\section*{Rms polarisation below the Burns temperature}

I consider a crystal that is cubic on average, while its local polarisation $\mathbf P(\mathbf r)$ differs from place to place. The Burns temperature $T_B$ is, in this model, the temperature below which the mean square of $\mathbf P$ is nonzero. Angle brackets denote volume averages, SI units are used, the axes 1, 2, 3 lie along the cubic axes, and no field is applied. ``Cubic on average'' means that the distribution of $\mathbf P$ over the volume is unchanged by every operation of the point group $m\bar3m$. I write
\begin{equation}
P_d^2=\langle \mathbf P\cdot\mathbf P\rangle ,
\end{equation}
so that $P_d$ is the rms polarisation.

\subsection*{Problem 1. Which averages survive?}

Find $\langle P_i\rangle$ and $\langle P_iP_j\rangle$. Check the result on regions of equal volume and equal magnitude $P_d$ that point along the eight $\langle111\rangle$ directions.

\paragraph{Solution.}
The mirror operation $P_1\to-P_1$ leaves the distribution unchanged. It reverses the sign of $\langle P_1\rangle$, $\langle P_1P_2\rangle$ and $\langle P_1P_3\rangle$, so these three averages vanish. The other two mirrors remove the remaining first moments and the remaining mixed product. The threefold rotation permutes the axes and makes the three squares equal. Their sum is $P_d^2$, hence
\begin{equation}
\langle P_i\rangle=0,\qquad \langle P_iP_j\rangle=\frac{P_d^2}{3}\,\delta_{ij}. \label{moments}
\end{equation}
For the eight variants, $P_i=\pm P_d/\sqrt3$ with all sign combinations equally frequent. Each square equals $P_d^2/3$ in every region, and each mixed product is positive in half of the volume and negative in the other half. This agrees with \eqref{moments}.

A quantity linear in $\mathbf P$ therefore averages to zero, while a quantity quadratic in $\mathbf P$ can keep a nonzero mean. I take the unpolarised reference crystal to have the point group $m\bar3m$ as well. Its inversion symmetry excludes terms linear in $\mathbf P$ from strain and refractive index, so I keep the quadratic terms of both and take them in turn.

\subsection*{Problem 2. The mean strain}

The local strain, measured from the unpolarised cubic crystal at the same temperature, obeys
\begin{equation}
x_{ij}=x^{P}_{ij}+s_{ijkl}\sigma_{kl}, \label{local}
\end{equation}
\begin{equation}
x^{P}_{11}=Q_{11}P_1^2+Q_{12}(P_2^2+P_3^2),\qquad x^{P}_{12}=\tfrac12Q_{44}P_1P_2, \label{Q}
\end{equation}
with the other components by permutation of the axes. The coefficients $Q$ refer to zero stress, and the compliance $s$ is taken as uniform. Neighbouring regions may stress one another. Find the mean strain of a crystal with free surfaces and no body forces.

\paragraph{Solution.}
I first need the mean stress. Equilibrium requires $\partial_k\sigma_{ik}=0$, so that $\partial_k(\sigma_{ik}r_j)=\sigma_{ij}$. The divergence theorem gives
\begin{equation}
\int\sigma_{ij}\,dV=\oint\sigma_{ik}N_k\,r_j\,dS=0, \label{stress}
\end{equation}
where $\mathbf N$ is the outward surface normal; the last step holds because a free surface carries no traction. The internal stresses may be nonzero at every point, but their volume average vanishes.

With uniform $s$, the average of \eqref{local} is thus $\langle x_{ij}\rangle=\langle x^P_{ij}\rangle$. The moments \eqref{moments} turn \eqref{Q} into
\begin{equation}
\langle x_{ij}\rangle=e\,\delta_{ij},\qquad
e=\frac{(Q_{11}+2Q_{12})P_d^2}{3}. \label{strain}
\end{equation}
The shear part has dropped out, so $Q_{44}$ does not enter. The crystal stays cubic in its mean shape and changes its length by the fraction $e$. To first order its volume changes by the fraction $3e$.

\subsection*{Problem 3. The mean impermeability}

Let $B_{ij}$ be the inverse of the relative permittivity tensor at a fixed optical wavelength. In the unpolarised crystal $B_{ij}=B_0\delta_{ij}$ with $B_0=1/n_0^2$. Polarisation and stress change it by
\begin{equation}
\Delta B_{ij}=\Delta B^{P}_{ij}+\pi_{ijkl}\sigma_{kl}, \label{Blocal}
\end{equation}
\begin{equation}
\Delta B^P_{11}=g_{11}P_1^2+g_{12}(P_2^2+P_3^2),\qquad
\Delta B^P_{12}=g_{44}P_1P_2, \label{g}
\end{equation}
and permutations. The $g$ are zero-stress coefficients, and the piezo-optic tensor $\pi$ is uniform. Find $\langle\Delta B_{ij}\rangle$, and show that its trace needs no knowledge of the local directions.

\paragraph{Solution.}
By \eqref{stress} the stress term averages to zero. The moments \eqref{moments} then give
\begin{equation}
\langle\Delta B_{ij}\rangle=a\,\delta_{ij},\qquad
a=\frac{(g_{11}+2g_{12})P_d^2}{3}. \label{a}
\end{equation}
For the trace I add the three diagonal components in \eqref{g} before averaging:
\begin{equation}
\Delta B^P_{11}+\Delta B^P_{22}+\Delta B^P_{33}=(g_{11}+2g_{12})\,\mathbf P\cdot\mathbf P. \label{trace}
\end{equation}
Each region contributes according to the square of its polarisation, whatever its direction. Cubic symmetry of the average then distributes this trace equally over the three axes, which is the origin of the factor $1/3$ in \eqref{a}.

\subsection*{Problem 4. From impermeability to refractive index}

Light whose wavelength is much longer than the regions sees one effective permittivity $\varepsilon^*$. Averaging $B$ and averaging $\varepsilon=B^{-1}$ are different operations. Show that they give the same index shift to order $P^2$. Then find how far apart the two averages are for the eight $\langle111\rangle$ variants of Problem 1, with the stress term set to zero.

\paragraph{Solution.}
For a lossless medium with positive definite local permittivity, in this long-wavelength limit, the Wiener bounds state, as an inequality between symmetric matrices,
\begin{equation}
\langle B\rangle^{-1}\le\varepsilon^*\le\langle B^{-1}\rangle . \label{wiener}
\end{equation}
The lower bound is $1/(B_0+a)=n_0^2-n_0^4a+O(P^4)$. For the upper bound I expand the local inverse, $B^{-1}=n_0^2-n_0^4\Delta B+O(P^4)$, and average it. This again gives $n_0^2-n_0^4a+O(P^4)$. The effective permittivity lies between two quantities that agree to order $P^2$, so its shift is $-n_0^4a$ to that order. Since $n=\sqrt{\varepsilon^*}$, the index shift is this value divided by $2n_0$:
\begin{equation}
\boxed{\;\Delta n=-\frac{n_0^3}{2}\,\frac{(g_{11}+2g_{12})P_d^2}{3}\;} \label{dn}
\end{equation}

For the variants I set $\beta=B_0+a$ and $b=g_{44}P_d^2/3$. In each region $B$ has the eigenvalue $\beta+2b$ along $\mathbf P$ and the double eigenvalue $\beta-b$ across it. I assume all of them positive. The average of $B^{-1}$ over the variants is a multiple of the unit matrix, equal to one third of its trace:
\begin{equation}
\varepsilon_{\rm up}=\frac13\left(\frac1{\beta+2b}+\frac2{\beta-b}\right)
=\frac{\beta+b}{(\beta+2b)(\beta-b)} .\label{up}
\end{equation}
Subtracting the lower bound $\varepsilon_{\rm low}=1/\beta$ leaves
\begin{equation}
\varepsilon_{\rm up}-\varepsilon_{\rm low}=\frac{2b^2}{\beta(\beta+2b)(\beta-b)} . \label{gap}
\end{equation}
The gap is of order $P_d^4$, as the general argument requires. It comes from the local birefringence, which is governed by $g_{44}$ for these directions.

\subsection*{Problem 5. What the shift does and does not reveal}

(a) Eliminate $P_d$ between strain and index. (b) Let the distribution have only the symmetry of a fourfold rotation about axis 3 and of the mirror planes that contain this axis, with $w=\langle P_3^2\rangle/P_d^2$. Find the birefringence and the mean index shift. (c) Keep only the four $\langle111\rangle$ variants with $P_3>0$, in equal volumes. Does a cubic index then imply zero mean polarisation? (d) Relate $P_d$ to the polarisation $P_r$ inside polar regions that fill a volume fraction $f$ of an otherwise unpolarised crystal.

\paragraph{Solution.}
(a) Dividing \eqref{dn} by \eqref{strain}, for $Q_{11}+2Q_{12}\ne0$, gives
\begin{equation}
\frac{\Delta n}{e}=-\frac{n_0^3}{2}\,\frac{g_{11}+2g_{12}}{Q_{11}+2Q_{12}} . \label{ratio}
\end{equation}
The right side contains no polarisation, so it tests whether one and the same $P_d^2$ drives both effects.

(b) The symmetry leaves $\langle P_1^2\rangle=\langle P_2^2\rangle=(1-w)P_d^2/2$ and no mixed products. The expansion of Problem 4 applies to each principal axis separately. With $S=(3w-1)/2$ I obtain
\begin{equation}
\Delta n_3-\Delta n_1=-\frac{n_0^3}{2}(g_{11}-g_{12})\,S\,P_d^2 , \label{bire}
\end{equation}
while $(\Delta n_3+2\Delta n_1)/3$ equals the right side of \eqref{dn}, because the trace \eqref{trace} does not depend on $w$. Alignment moves index change from one axis to another and keeps the mean over the axes, provided $P_d$ stays the same.

(c) Each of the four variants has $P_3=P_d/\sqrt3$, so $w=1/3$ and $S=0$. The index is isotropic to order $P^2$, yet $\langle P_3\rangle=P_d/\sqrt3$. A cubic index therefore does not prove that the mean polarisation vanishes. In the unpoled crystal that statement comes from the symmetry premise of Problem 1. Reversing $\mathbf P$ in half of each variant's volume removes the mean and leaves \eqref{dn} unchanged.

(d) Only the polar part contributes to the mean square, so $P_d^2=fP_r^2$ and
\begin{equation}
P_r=\frac{P_d}{\sqrt f}. \label{fill}
\end{equation}
Index and strain fix the product $fP_r^2$; they do not separate its factors.

\subsection*{Problem 6. A PbZn$_{1/3}$Nb$_{2/3}$O$_3$ single crystal}

I apply the chain to a model single crystal of this composition. Its coefficients are assumed and independent of temperature: $g_{11}=0.16$, $g_{12}=0.04$, $g_{44}=0.12$, $Q_{11}=0.025$ and $Q_{12}=-0.010$, all in m$^4$/C$^2$. The crystal is unpoled and cubic on average. The readings below are made up for the exercise. The contraction is $c=[L(T_1)-L(T)]/L(T_1)$, with $L$ the length of the crystal and $T_1$ the highest temperature.

\begin{center}
\begin{tabular}{cccc}
 & $T$ (K) & $n$ & $c$ (\%)\\ \hline
1 & 800 & 2.4900 & 0\\
2 & 700 & 2.4930 & 0.1000\\
3 & 500 & 2.4930 & 0.2984\\
4 & 300 & 2.4909 & 0.4962
\end{tabular}
\end{center}

The premises are that readings 1 and 2 lie above $T_B$, that the unpolarised index and length are linear in $T$ over the whole range, and that $P_d^2$ is linear in $T$ between $T_4$ and $T_B$. Find $P_d$ at $T_4$ from the index, find $T_B$, and test both against the length.

\paragraph{Solution.}
\emph{Baseline.} The line through readings 1 and 2, for $y=n$ or $y=c$, is
\begin{equation}
y_0(T)=y_2+(y_2-y_1)\frac{T_2-T}{T_1-T_2}. \label{base}
\end{equation}
It gives $n_0=2.4990$ at $T_3$ and $n_0=2.5050$ at $T_4$. The shifts $\Delta n=n-n_0$ are $-0.0060$ and $-0.0141$. Both are negative, as \eqref{dn} demands for $g_{11}+2g_{12}>0$.

\emph{Polarisation.} I solve \eqref{dn} for the mean square:
\begin{equation}
P_d^2=-\frac{6\,\Delta n}{n_0^3\,(g_{11}+2g_{12})} . \label{inv}
\end{equation}
At $T_4$ this gives $P_d=0.150$ C/m$^2$, and at $T_3$ it gives $P_d=0.0980$ C/m$^2$. The mean polarisation is zero at both temperatures by the symmetry premise.

\emph{Burns temperature.} The line through the two values of $P_d^2$ reaches zero at
\begin{equation}
T_B=T_3+(T_3-T_4)\frac{P_d^2(T_3)}{P_d^2(T_4)-P_d^2(T_3)} , \label{TB}
\end{equation}
which is 650 K. This lies below $T_2$, consistent with the use of readings 1 and 2 for the baseline.

Temperature $T$ runs from 300 K to 800 K in the figure, which shows the unpolarised index $n_0$, the index from \eqref{dn} with $P_d^2$ linear in $T$ below $T_B$, and the four readings; $g_{11}+2g_{12}$ is held at 0.240 m$^4$/C$^2$. On cooling, the two curves coincide down to $T_B$; below it $n_0$ keeps rising while the index of the polarised crystal falls. The lower curve passes through readings 3 and 4 by construction, since they fix the line for $P_d^2$.

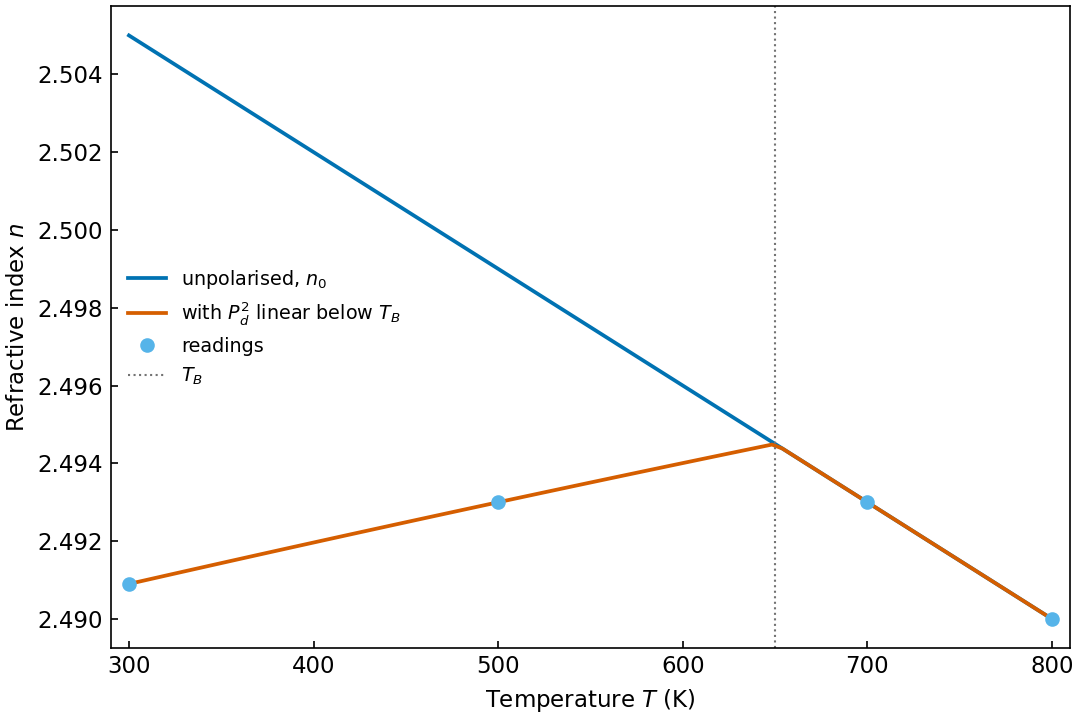

\emph{Length.} The strain relative to the unpolarised crystal at the same temperature is
\begin{equation}
e=\frac{L-L_0}{L_0}=\frac{c_0-c}{1-c_0}. \label{e}
\end{equation}
At $T_4$ the readings give $e=0.00382$\,\%, while \eqref{strain} with $P_d$ from the index predicts 0.00374\,\%. Solved for the polarisation, the measured strain gives $P_d=0.151$ C/m$^2$, which differs from the optical value by 1.1\,\%. Applying \eqref{TB} to the strain data gives $T_B=645$ K. The ratio $\Delta n/e$ is $-369$ from the readings at $T_4$ and $-377$ from \eqref{ratio}. One mean square polarisation thus accounts for both sets of made-up readings up to a difference of 2.1\,\% in this ratio.

\emph{Linearisation.} For a crystal filled with the eight $\langle111\rangle$ variants and free of the stress term, I insert the optical $P_d$ at $T_4$ into the bounds of Problem 4. The index then lies between 2.49102 and 2.49109. The farther bound differs from reading 4 by 1.4\,\% of the shift, so the terms of higher order in $P_d^2$ change the shift by at most this fraction here.

\emph{Local value.} If polar regions fill an assumed fraction $f=0.25$ of the volume instead, \eqref{fill} gives $P_r=0.300$ C/m$^2$ inside them at $T_4$. The rms value $P_d=0.150$ C/m$^2$ is the same for both pictures, and it is nonzero although the regions cancel in the mean.